QUESTION: How far does friction push a pad land sideways?

I run a high-friction copper polish: friction coefficient 0.6, nominal pressure 14 kPa. The pad has long parallel grooves at a pitch of 1.5 mm. The lands between them are 1.0 mm wide and 0.75 mm high, and the wafer slides at right angles to their length. How far does the top of a land move sideways? I would like a formula with a bending part and a shear part, derived in two independent ways, so that I can trust the factors in it.

ANSWER

For a land of width w, height d and pitch p under a nominal friction stress τ, the top moves by

δ = τp [ 4(1 − ν²)d³/(Ew³) + 6d/(5Gw) ].

E, ν and G = E/[2(1 + ν)] are Young's modulus, Poisson's ratio and the shear modulus of the pad material. The first term is bending in plane strain, the second is shear.

Your friction stress is τ = 0.6 × 14 kPa = 8.40 kPa. For a model pad with an assumed E of 300 MPa and an assumed ν of 0.4, the bending term is 59.5 nm and the shear term is 106 nm. The top of the model land moves by 165 nm.

The ratio of the two terms is

bending/shear = (5/3)(1 − ν)(d/w)²,

which is 0.562 here, so shear contributes more than bending. The two terms are equal at d = w√(3/[5(1 − ν)]), which is 1 mm for this model.

Land height d runs along the horizontal axis of the plot, which shows the bending term, the shear term and their sum for w = 1.0 mm, p = 1.5 mm, τ = 8.40 kPa, E = 300 MPa and ν = 0.4. The shear term grows in proportion to d and the bending term as d³, so shear is the larger part below the marked height and bending above it.

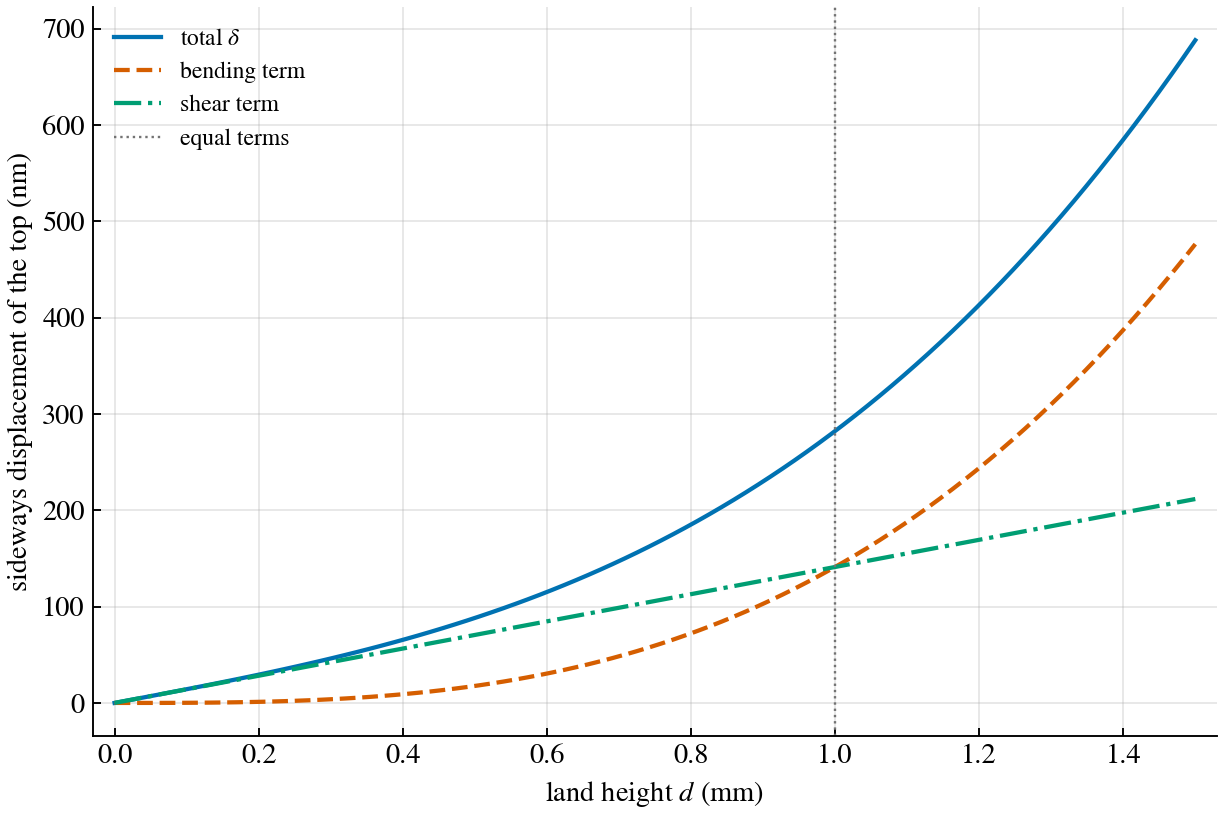

SETUP FOR BOTH ROUTES

Let x run across the land from −w/2 to w/2, in the direction of the friction force on the pad. Let z run upward from the root, z = 0, to the top, z = d. The land is long in y and does not strain in that direction. The material is isotropic and linearly elastic, strains are small, and equilibrium is written on the undeformed shape.

The lands carry all the friction. One land serves a nominal area p per unit length, so it receives the force per unit length

F = τp.

This force acts at the top. Its distribution over x is taken to be the same as that of the shear stress lower down, which both routes find to be a parabola.

The normal pressure is taken as uniform over the top and the root support as symmetric about x = 0. By mirror symmetry the sideways displacement due to the pressure is odd in x, so its average over the top with an even weight is zero. By superposition, the friction force can then be treated alone.

I write σ for the normal stress along z, s for the shear stress in the xz plane, and ∫…dx for an integral across the full width. Tension is positive.

The root is held so that its reactions do no work. The displacement δ is the one that, multiplied by F, gives the work of the friction tractions at constant load. It is therefore the sideways displacement of the top averaged with weight s/F.

ROUTE 1: BEAM STRESSES AND STORED ENERGY

Step 1, bending stress. The part of the land above height z is loaded by F at a distance d − z, so the section there carries the moment

M = F(d − z).

Assume that the strain along z varies linearly across the width, and that the normal stress along x is zero. Zero strain along y requires a stress νσ in that direction. Hooke's law then gives the strain along z as

(σ − ν·νσ)/E = (1 − ν²)σ/E.

So σ is linear in x as well. Friction adds no net force along z, so σ passes through zero at x = 0. The moment condition −∫xσ dx = M, with ∫x² dx = w³/12, fixes the slope:

σ = −12F(d − z)x/w³.

The side toward which the land leans is in compression.

Step 2, shear stress. Cut out the piece between x and the free side w/2, with height dz. The normal stress on its upper face differs from that on its lower face, and the shear stress on the cut at x must balance the difference:

s(x) = ∫ (∂σ/∂z) dx′ from x to w/2
= ∫ (12Fx′/w³) dx′ from x to w/2
= (6F/w³)(w²/4 − x²).

Its integral across the width is F, as horizontal balance demands.

Step 3, energy. The stress along y does no work because the strain there is zero. The energy per unit volume is therefore

(1 − ν²)σ²/(2E) + s²/(2G).

Integrate each part over the cross-section of the land, using ∫(d − z)² dz = d³/3 and ∫(w²/4 − x²)² dx = w⁵/30:

bending energy = 2(1 − ν²)F²d³/(Ew³)
shear energy = 3F²d/(5Gw).

Step 4, displacement. Raise the load slowly from zero. In a linear body the work done is Fδ/2. The root reactions do no work, so this equals the stored energy U, and δ = 2U/F:

δ = F [ 4(1 − ν²)d³/(Ew³) + 6d/(5Gw) ].

With F = τp this is the stated result. The factor 6/5 comes from the parabola: the integral of s² is 6/5 times the value F²/w that a uniform shear stress would give.

ROUTE 2: FIELD EQUATIONS AND DIRECT INTEGRATION

This route uses neither linear strain across the section nor an energy balance. It finds a stress field from equilibrium and compatibility, then integrates the strains.

Step 1, stresses. Look for a solution in which the normal stress along x is zero everywhere. Equilibrium along x then reads ∂s/∂z = 0, so s depends on x alone. Equilibrium along z reads

∂σ/∂z = −s′(x).

The friction load has no normal part at the top, so σ = 0 at z = d and

σ = (d − z)s′(x).

In plane strain without body forces, compatibility requires the sum of the two in-plane normal stresses to satisfy Laplace's equation. Here that sum is σ, so (d − z)s‴(x) = 0 and s is at most quadratic. It vanishes on the free sides x = ±w/2, and its integral is F. With the abbreviation q = 12F/w³,

s = (q/2)(w²/4 − x²),
σ = −qx(d − z).

Step 2, strains. Write a = (1 − ν²)/E and b = ν(1 + ν)/E. Hooke's law in plane strain gives, for the displacements u along x and v along z,

∂v/∂z = aσ,
∂u/∂x = −bσ,
∂u/∂z + ∂v/∂x = s/G.

Step 3, integration. The first two equations give

v = −aqx(dz − z²/2) + g(x),
u = bqx²(d − z)/2 + f(z).

Put these into the third. The terms in z and the terms in x must separately equal constants that cancel, so with one constant θ

f′(z) = aq(dz − z²/2) + θ,
g′(x) = q(w²/4 − x²)/(2G) + bqx²/2 − θ.

Integrate once more. The constant in g is a rigid shift along z and is set to zero:

f = aq(dz²/2 − z³/6) + θz + u₀,
g = q(w²x/4 − x³/3)/(2G) + bqx³/6 − θx.

Step 4, root conditions. Two constants remain, a rotation θ and a shift u₀. The reactions at the root are distributed as s and as σ, and σ is proportional to x there. They do no work if

∫x v dx = 0 and ∫s u dx = 0 at z = 0.

For the first condition use ∫x² dx = w³/12 and ∫x⁴ dx = w⁵/80. It becomes

(q/2G)(w⁵/60) + (bq/6)(w⁵/80) − θw³/12 = 0,

so that

θ = qw²/(10G) + bqw²/40.

For the second, the average of x² with weight s/F is w²/20. Hence bqdw²/40 + u₀ = 0, and

u₀ = −bqdw²/40.

Step 5, top displacement. At z = d the x² term in u vanishes, so under the friction load every point of the top moves sideways by the same amount:

δ = f(d) = aqd³/3 + θd + u₀.

The two terms in b cancel, which leaves

δ = aqd³/3 + qw²d/(10G).

Insert q = 12F/w³, a = (1 − ν²)/E and F = τp:

δ = τp [ 4(1 − ν²)d³/(Ew³) + 6d/(5Gw) ].

This agrees with Route 1 in both terms.

WHAT EACH ROUTE ASSUMES

Both routes assume:
- an isotropic, linearly elastic land with small strains, and equilibrium on the undeformed shape;
- no strain along the length of the land;
- friction carried by the lands alone, with the resultant τp at the top and a parabolic distribution there;
- uniform normal pressure on the top and a symmetric root support;
- root reactions that do no work, so that δ is measured relative to the base of the land.

Route 1 also assumes:
- a strain along z that is linear across the width;
- zero normal stress along x;
- slow loading, so that the work of the friction force is all stored as elastic energy.

It needs the total work of the root reactions to vanish, and it yields the weighted average displacement of the top.

Route 2 also assumes:
- zero normal stress along x as a trial form, which the resulting field then satisfies together with equilibrium, compatibility and the conditions on the sides and top;
- root conditions imposed one by one, on the mean shift and on the mean rotation.

It does not assume that cross-sections stay plane. The function g(x) contains a term in x³ with the coefficient −q(1 + ν)(2 − ν)/(6E), so the sections warp. The strain along z is nevertheless linear in x, because g does not depend on z. Route 2 thus derives the linear strain that Route 1 takes as its starting point.